Bias-temperature ageing under drain bias: the overdrive exponent from threshold shifts

1. Problem

Five identical long p-channel transistors are stressed for the same time at the same temperature. All have the source-end overdrive U = V_SG − |V_T| = 1.20 V, where V_T is the fresh threshold voltage. They differ in the source-drain voltage V = V_SD. The last sits at the edge of saturation, V = U. After stress, the rise D of |V_T| is read at small drain bias.

The readings are made for the exercise and rounded as data are. Their errors are independent, with zero mean and standard deviation σ = 0.3 mV, rounding included.

i | V (V) | r = 1 − V/U | D (mV)
0 | 0 | 1 | 40.1
1 | 0.30 | 0.75 | 27.0
2 | 0.60 | 0.50 | 20.2
3 | 0.90 | 0.25 | 16.3
4 | 1.20 | 0 | 15.4

Wanted: amplitude and exponent of the local damage law, their errors, and any hot-carrier contribution to reading 4.

2. Forward model

Premises:
• Gradual channel of length L and width W, drift current, 0 ≤ V ≤ U, no body effect.
• Constant hole mobility μ, unchanged by ageing.
• Hole charge per area Cu, with C the oxide capacitance per area and u(y) the local overdrive. Source at y = 0, drain at y = L.
• Local rise of |V_T|: θ(y) = A(u/U)^m, with A and m > 0 unknown. Hot-carrier damage is set to zero until section 6.
• During stress, u(y) keeps the profile of the fresh device.

Profile. The current magnitude I = −WμCu du/dy is independent of y, so u² is linear in y. The end values are u(0) = U and u(L) = U − V = rU. With s = u/U,

s² = 1 − (1 − r²)y/L.  (1)

Read-out. At a read overdrive U′, counted from the fresh threshold, the channel resistance is ∫dy/[WμC(U′ − θ)]. Define D by equating this to L/[WμC(U′ − D)]. To first order in θ/U′, the order kept here, D is the mean of θ over the channel length.

Mean. By (1), |dy|/L = [2/(1 − r²)] s ds, with s between r and 1. Integrating s^m with this weight gives

D = A R,  R(r, m) = 2(1 − r^(m+2))/[(m + 2)(1 − r²)].  (2)

As r → 1, R → 1, so A is the shift at zero drain bias. At the edge of saturation,

R(0, m) = 2/(m + 2).  (3)

Drain bias lowers the overdrive along the channel and with it the mean damage.

3. Inversion from two readings

For r < 1, R is the mean of s^m with 0 < s < 1 inside the channel. It therefore falls strictly from 1 to 0 as m runs from 0 to ∞. Each ratio 0 < Dᵢ/D₀ < 1 fixes a single m through R(rᵢ, m) = Dᵢ/D₀.

At saturation, (3) gives the closed form

m = 2D₀/D₄ − 2 = 3.21.  (4)

4. Errors of a pair

Define the sensitivity S = −∂ ln R/∂m. From (2), with z = −(m + 2) ln r,

S = [1 − z/(e^z − 1)]/(m + 2).  (5)

Since e^z − 1 > z for z > 0, S is positive for r < 1. It tends to 0 at zero drain bias and takes its largest value, 1/(m + 2), at saturation.

Vary ln R = ln Dᵢ − ln D₀ to first order:

δm = (δD₀/D₀ − δDᵢ/Dᵢ)/Sᵢ.

Independent errors add in quadrature:

σ_m = (σ/Sᵢ)√(1/D₀² + 1/Dᵢ²).  (6)

pair | m | Sᵢ | σ_m
0, 1 | 3.32 | 0.109 | 0.123
0, 2 | 3.14 | 0.174 | 0.095
0, 3 | 3.24 | 0.190 | 0.105
0, 4 | 3.21 | 0.192 | 0.109

With equal relative errors, the largest S would make saturation the best choice. Here the absolute errors are equal, so a smaller Dᵢ carries a larger relative error, and pair 0, 2 has the smallest σ_m. The four estimates share D₀ and are correlated; they are combined by fitting the readings themselves.

5. All five readings

Minimise χ² = Σ(Dᵢ − ARᵢ)²/σ², with R₀ = 1 and S₀ = 0. Abbreviate

a = ΣRᵢ²,  b = ΣRᵢ²Sᵢ,  c = ΣRᵢ²Sᵢ²,  Δ = ac − b².

The Sᵢ are not all equal, so Δ > 0 by the Cauchy–Schwarz inequality. Setting the derivatives with respect to A and m to zero gives ΣRᵢDᵢ = aA and ΣRᵢSᵢDᵢ = bA. Eliminate A:

ΣRᵢ(b − aSᵢ)Dᵢ = 0,  A = ΣRᵢDᵢ/a.  (7)

The first equation is solved numerically for m; the second then gives A.

Error transfer. A small change of the parameters changes ARᵢ by Rᵢ δA − ARᵢSᵢ δm. To first order in the data errors,

a δA − Ab δm = ΣRᵢ δDᵢ,
b δA − Ac δm = ΣRᵢSᵢ δDᵢ.

The solution is

δA = ΣRᵢ(c − bSᵢ) δDᵢ/Δ,
δm = Σgᵢ δDᵢ,  gᵢ = Rᵢ(b − aSᵢ)/(AΔ).  (8)

Square and average, using ΣRᵢ²(b − aSᵢ)² = aΔ, ΣRᵢ²(c − bSᵢ)² = cΔ and ΣRᵢ²(b − aSᵢ)(c − bSᵢ) = bΔ:

σ_A = σ√(c/Δ),  σ_m = (σ/A)√(a/Δ),  correlation ρ = b/√(ac).  (9)

At the solution of (7), a = 2.03, b = 0.154 and c = 0.0244. Hence

A = 40.03 ± 0.29 mV,
m = 3.21 ± 0.07,  ρ = 0.69.

This σ_m is smaller than that of any pair. The saturation factor (3) is 0.384, with error 2σ_m/(m + 2)² = 0.005.

Residuals. By (8), the fitted values change by ΣⱼPᵢⱼ δDⱼ, where

Pᵢⱼ = RᵢRⱼ[c − b(Sᵢ + Sⱼ) + aSᵢSⱼ]/Δ.

P is the orthogonal projector onto the plane spanned by the vectors (Rᵢ) and (RᵢSᵢ). The residuals eᵢ = Dᵢ − ARᵢ thus form the vector (1 − P)δD. Their variances are σ²(1 − Pᵢᵢ), and the expected χ² is 5 − 2 = 3. The fit gives χ² = 1.8, below this expectation.

The fit of D = AR to all five readings is plotted against the drain bias V, with U = 1.20 V, A = 40.03 mV and m = 3.21. The readings follow the fitted curve and lie between two curves with the same A and the exponents 2.21 and 4.21. All three curves start from A at zero drain bias, where D does not depend on m, and level off towards saturation, at a lower shift for a larger exponent.

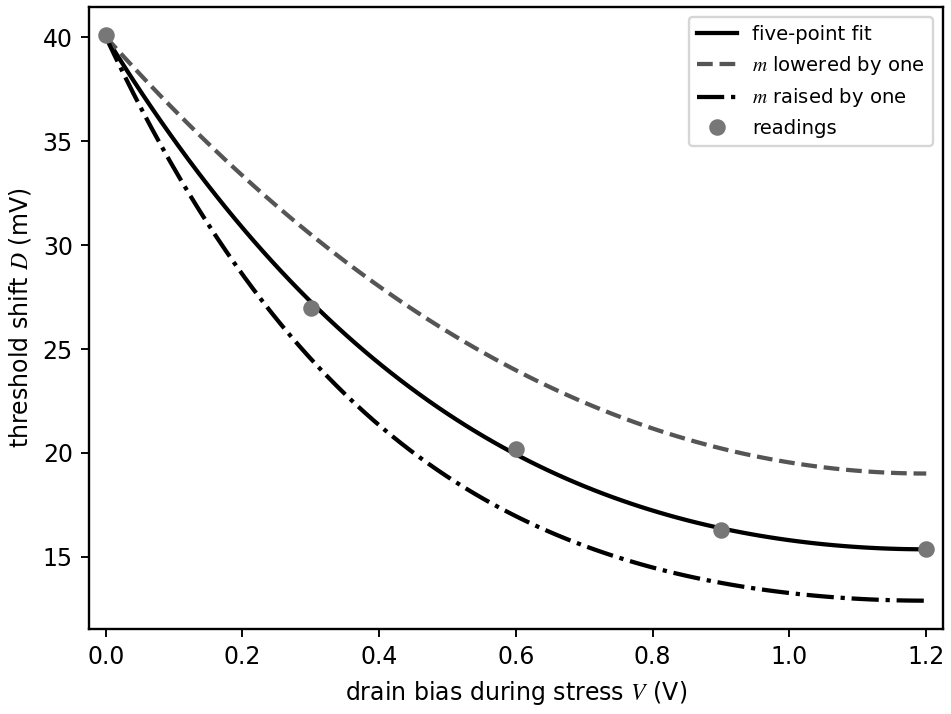

6. Systematic errors

Common gain. A factor multiplying all readings rescales A. It cancels from (4) and from the first equation of (7), so m is unchanged.

Wrong threshold. Let the true overdrive be U + ε, with ε > 0. To first order each r rises by (1 − r)ε/U. From (2),

∂R/∂r = 2r(R − r^m)/(1 − r²),

which vanishes at r = 0. Readings 0 and 4 are then unaffected at first order, and (8) gives

δm = (Aε/U) Σgᵢ(1 − rᵢ)(∂R/∂r)ᵢ,  i = 1, 2, 3.  (10)

For the saturation pair the true ratio is r = ε/(U + ε). Formula (4) returns an apparent exponent m′ with

m′ + 2 = (m + 2)(1 − r²)/(1 − r^(m+2)),

so m′ − m = −(m + 2)r² to leading order.

For an assumed ε = 50 mV, the five-point fit shifts by −0.083, which exceeds its σ_m in magnitude. The saturation pair shifts by −0.0083, less than a tenth of its own σ_m. The fit has the smaller random error; the saturation pair is less sensitive to this threshold error.

Hot carriers. Suppose they add a channel-averaged shift H to reading 4 and nothing to the others. The fitted m moves by g₄H, or −0.087 per mV: unrecognised hot-carrier damage lowers the inferred exponent.

The fit absorbs the fraction P₄₄ = 0.23 of H and leaves (1 − P₄₄)H in the residual e₄. The estimate of H and its error are therefore

H = e₄/(1 − P₄₄),  σ_H = σ/√(1 − P₄₄).  (11)

With U as stated, H = 0.05 ± 0.34 mV, compatible with zero.

The baseline for H is the reduced bias-temperature shift A R(0, m), with R(0, m) from (3). Subtracting the zero-bias reading instead gives D₄ − D₀ = H − Am/(m + 2), which in this model understates H by 24.7 mV.